### Problem 1: What can happen to an adatom?

**Lecturer:** A low-dose Pt cycle on SiO2 is modelled as follows. Once the ligands are gone, $n_0$ mobile Pt adatoms per unit area are present on the oxide at the same moment. They diffuse with diffusivity $D$. Two that meet form a stable, immobile dimer, which counts as an island. An adatom that meets an island stays there. Nothing desorbs, and islands neither move nor merge. Write rate equations for the mobile adatom density $m(t)$ and the island density $N(t)$.

**Student:** I need a meeting rate first.

**Lecturer:** Use the mean-field convention. A walker among targets of density $\rho$ meets them at the rate $\sigma D_{\rm rel}\,\rho$, where $D_{\rm rel}$ is the relative diffusivity and $\sigma$ is the dimensionless capture number. "Equal capture numbers" means the same $\sigma$ for adatom and island targets.

**Solution**

**Student:** Islands stand still, so $D_{\rm rel}=D$ and they capture adatoms at the rate $\sigma D m N$ per area. Two adatoms both move, so $D_{\rm rel}=2D$. Then dimers form at the rate $2\sigma D m^2$.

**Lecturer:** That counts each pair twice, once from each partner. Halve it: dimers form at the rate $\sigma D m^2$, and each one removes two adatoms. Hence

$$\frac{dm}{dt}=-2\sigma D m^2-\sigma D mN,\qquad \frac{dN}{dt}=\sigma D m^2 .$$

**Student:** So the 2 from the relative motion cancels the $\tfrac12$ from the pair count, and the 2 in the first equation is a different one.

**Lecturer:** Yes. It counts the atoms in a dimer.

### Problem 2: What does one whole pulse do?

**Lecturer:** A pulse begins with $m=n_0$ and island density $N$. Find the island density $N_+$ once all adatoms are consumed.

**Student:** The equations are nonlinear, and I don't trust $\sigma$ to stay constant while islands appear. Doesn't that finish the calculation?

**Solution**

**Lecturer:** Replace time by a progress variable $\theta$, with $\theta=0$ at the start and $d\theta=\sigma D m\,dt$. It is the mean number of adatoms that one island present from the start has caught. Divide both equations by $\sigma D m$:

$$\frac{dm}{d\theta}=-2m-N,\qquad \frac{dN}{d\theta}=m .$$

**Student:** Now they are linear, and $\sigma$ has gone. It could even vary in time, as long as both processes share it.

**Lecturer:** Right. Now add the equations. With $S=m+N$,

$$\frac{dS}{d\theta}=-S,\qquad S=(N+n_0)\,e^{-\theta},$$

where $N$ in the second formula is the value at the start of the pulse. What does the ratio $m/S$ do?

**Student:** Since $dm/d\theta=-(m+S)$,

$$\frac{d}{d\theta}\!\left(\frac mS\right)=\frac{-(m+S)S+mS}{S^2}=-1 .$$

So $m/S=n_0/(N+n_0)-\theta$. It falls in a straight line and reaches zero at $\theta_{\rm end}=n_0/(N+n_0)$.

**Lecturer:** At that point $m=0$ and $S$ is the island density:

$$\boxed{N_+=(N+n_0)\exp\!\left[-\frac{n_0}{N+n_0}\right]}$$

**Student:** You assumed that the adatoms run out. On bare oxide there are no islands to catch them.

**Lecturer:** Take $\sigma D$ constant for this point. During the pulse $\theta\le\theta_{\rm end}$, so $S\ge N_+$. Therefore

$$\frac{dm}{dt}=-\sigma D m(S+m)\le-\sigma D N_+\,m,\qquad m(t)\le n_0\,e^{-\sigma D N_+t}.$$

This covers the bare surface too, where $N=0$ gives $N_+=n_0/e>0$. Complete consumption is the limit of a long pause between pulses.

### Problem 3: How many islands does a late pulse add?

**Lecturer:** Find the gain $N_+-N$ when $N\gg n_0$.

**Student:** I can guess it. Each adatom meets another one instead of an island with a chance of about $n_0/N$. There are $n_0$ adatoms, so the gain is $n_0^2/N$.

**Solution**

**Lecturer:** Test the guess on the rate equations. The number of islands made per adatom consumed is

$$-\frac{dN}{dm}=\frac{m}{2m+N}\approx\frac mN .$$

**Student:** The $m$ in there is the current density, which falls from $n_0$ to zero. So I integrate:

$$N_+-N\approx\int_0^{n_0}\frac{m}{N}\,dm=\frac{n_0^2}{2N}.$$

These dimers hold $n_0^2/N$ adatoms, which agrees with the chance $n_0/N$ in my guess. But I counted each dimer twice, once for each of its two adatoms.

**Lecturer:** Now get it from the map, with the next term. Put $y=N/n_0$ and $u=1/y$. The map becomes

$$F(y)=(y+1)\,e^{-1/(y+1)}=y\,(1+u)\,e^{-u/(1+u)} .$$

The logarithm of the factor behind $y$ is

$$\ln(1+u)-\frac{u}{1+u}=\frac{u^2}{2}-\frac{2u^3}{3}+O(u^4).$$

**Student:** The linear terms cancel. Exponentiating gives

$$F(y)=y+\frac{1}{2y}-\frac{2}{3y^2}+O(y^{-3}),$$

or, in densities,

$$N_+-N=\frac{n_0^2}{2N}-\frac{2n_0^3}{3N^2}+\dots$$

**Lecturer:** The first term agrees with your integral. The second lowers the gain.

### Problem 4: What do many pulses add up to?

**Lecturer:** Start on bare oxide and let $N_n=n_0y_n$ be the density after $n$ cycles, with $y_0=0$. Show that $N_n/(n_0\sqrt n)\to1$, and find the leading correction.

**Student:** I would write $dN/dn=n_0^2/(2N)$, so $N^2=n_0^2n$. Done?

**Lecturer:** That uses the large-$N$ gain from the first cycle on, where $N=0$. You also haven't shown that $N$ ever becomes large.

**Solution**

**Student:** Could the density level off?

**Lecturer:** Put $z=1/(y+1)$, so that $0<z\le1$, $F=e^{-z}/z$ and $y=(1-z)/z$. Then $F(y)>y$ is the statement $e^{-z}>1-z$, which holds for every $z>0$. So $y_n$ rises at each cycle. If it stayed bounded, it would converge, and by continuity its limit would satisfy $F(y)=y$. No such $y\ge0$ exists, so $y_n\to\infty$.

**Student:** Good. Then I square the expansion from before:

$$y_{n+1}^2=y_n^2+1-\frac{4}{3y_n}+O(y_n^{-2}).$$

The increments of $y_n^2$ tend to 1, so their average does too. That average is $y_n^2/n$, because $y_0=0$. Hence

$$\boxed{\frac{N_n}{n_0\sqrt n}\longrightarrow1}$$

**Lecturer:** Now the correction. Insert $y_k\sim\sqrt k$ into the small terms and sum.

**Student:** The sum of $1/\sqrt k$ up to $n$ grows as $2\sqrt n$, and the sum of $1/k$ grows as $\ln n$. So

$$y_n^2=n-\frac83\sqrt n+o(\sqrt n),\qquad y_n=\sqrt n-\frac43+o(1).$$

Wait. The difference between $N_n$ and $n_0\sqrt n$ doesn't vanish. It tends to $-\tfrac43n_0$!

**Lecturer:** Yes. The law holds for the ratio, while the difference keeps a fixed offset.

**Student:** Could $N_n$ lie above $n_0\sqrt n$ in the early cycles?

**Lecturer:** No. The inequality $F(y)^2<y^2+1$ is, in terms of $z$,

$$e^{-2z}<(1-z)^2+z^2=1-2z+2z^2 .$$

The right side is the Taylor polynomial of $e^{-2z}$ to second order, and the remainder is negative for $z>0$. So each cycle raises $y^2$ by less than 1, and $N_n<n_0\sqrt n$ for every $n\ge1$.

### Problem 5: Repeated low-dose Pt cycles on SiO2

**Lecturer:** Apply this to 64 cycles on initially bare oxide. The model's assumed parameters are $n_0=$ 10¹¹ cm$^{-2}$, $D=$ 10⁻¹⁰ cm$^2$/s, $\sigma=$ 2 and a volume per Pt atom of $\Omega=$ 0.015 nm$^3$. The pause after each pulse is 2 s. Check the consumption, find the island density and mean island size, and decide whether coalescence may be left out.

**Student:** With assumed parameters, whose island density is this?

**Lecturer:** The model's. The ratios $N_n/n_0$ follow from the premises alone, and the densities scale with the assumed $n_0$.

**Solution**

**Student:** Consumption first. The bound from Problem 2 is weakest in the first cycle, because $N_+$ is smallest there. With $N_+=n_0/e$, the fraction left after the pause is at most 4.1 × 10⁻⁷.

**Lecturer:** The model sets that remainder to zero. Now iterate the map.

**Student:** Starting from $y_0=0$, I get

| cycles $n$ | $N_n/n_0$ from the map | $\sqrt n$ | difference |
|---|---|---|---|
| 1 | 0.368 | 1 | −0.632 |
| 4 | 1.13 | 2 | −0.871 |
| 16 | 2.95 | 4 | −1.05 |
| 64 | 6.83 | 8 | −1.17 |

The final density is 6.83 × 10¹¹ cm$^{-2}$. The bare square root gives 8.00 × 10¹¹ cm$^{-2}$, which is 17 percent too high.

**Lecturer:** Include the offset.

**Student:** Then $n_0(\sqrt n-\tfrac43)$ gives 6.67 × 10¹¹ cm$^{-2}$, which is closer to the map. But suppose I had measured the last two rows and drawn a log-log line. Its slope is 0.606, not $\tfrac12$. Wouldn't that refute the model?

**Lecturer:** It wouldn't, because those rows come from the model. For $y=\sqrt n-\tfrac43$ the logarithmic slope is

$$\frac{d\ln y}{d\ln n}=\frac12\,\frac{\sqrt n}{\sqrt n-\frac43},$$

which exceeds $\tfrac12$ at every $n>\tfrac{16}{9}$ and approaches it as $n$ grows. Plot $N_n/n_0$ against $\sqrt n$ instead. The offset then moves the line without tilting it, and the last two rows give a slope of 0.970, against the limiting value 1.

The plot below shows $N_n/n_0$ from the map against $\sqrt n$, for initially bare oxide and up to 64 cycles, together with the lines $\sqrt n$ and $\sqrt n-\tfrac43$. The points stay below the upper line and close in on the lower one from above.

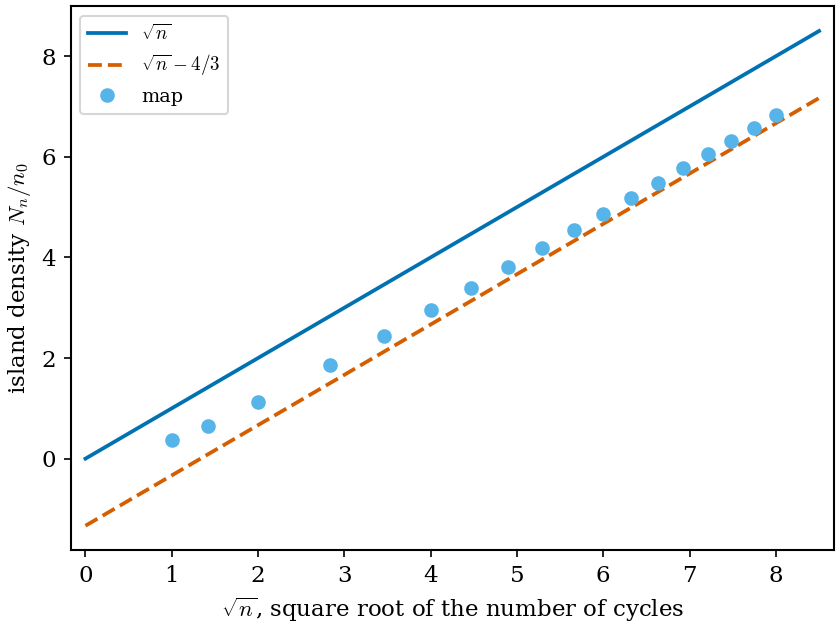

**Student:** Next, the island size. All $n\,n_0$ atoms sit in islands, so the mean size is

$$A_n=\frac{n\,n_0}{N_n}=\frac{n}{y_n},$$

which is 9.37 atoms here. For large $n$ it also grows as $\sqrt n$.

**Lecturer:** So the deposited metal is shared between more islands and larger islands. Now coalescence. Treat the islands as equal hemispheres with independently placed centres. What is their radius?

**Student:** From $\tfrac23\pi r^3=A_n\Omega$,

$$r=\left(\frac{3A_n\Omega}{2\pi}\right)^{1/3},$$

which is 0.406 nm. Two islands touch if their centres are closer than $2r$. The expected number of such neighbours per island is

$$C_n=4\pi r^2N_n ,$$

and that comes to 0.014.

**Lecturer:** The probability that an island touches at least one neighbour can't exceed that expected number. With the contact limit set at 0.1, the 64 cycles pass.

**Student:** And how far could I go on? I don't want to iterate the map for every cycle.

**Lecturer:** Use the inequality from Problem 4. Inserting $r$ gives

$$C_n=4\pi n_0\left(\frac{3\Omega}{2\pi}\right)^{2/3}n^{2/3}\,y_n^{1/3} .$$

**Student:** That rises with $y_n$, and $y_n<\sqrt n$. So

$$C_n<4\pi n_0\left(\frac{3\Omega}{2\pi}\right)^{2/3}n^{5/6}.$$

Setting the right side equal to the limit, I find that it is respected for all $n$ up to 626.

**Lecturer:** Within the model, that is a range of cycles in which leaving out coalescence meets your criterion.

**Student:** One last objection. Why split the dose at all? A single pulse with the same total amount of Pt should give the same islands.

**Lecturer:** Put the total dose $n\,n_0$ into the map with $N=0$.

**Student:** It gives $n\,n_0/e$, so 2.35 × 10¹² cm$^{-2}$ for the same metal. That is 3.45 times the density from the separate pulses.

**Lecturer:** In the single pulse all adatoms are mobile together and meet each other. In the split dose, each later pulse arrives among islands that already compete for its adatoms. The single pulse gives a density proportional to $n$, and the repeated pulses give one that approaches $n_0\sqrt n$ in ratio.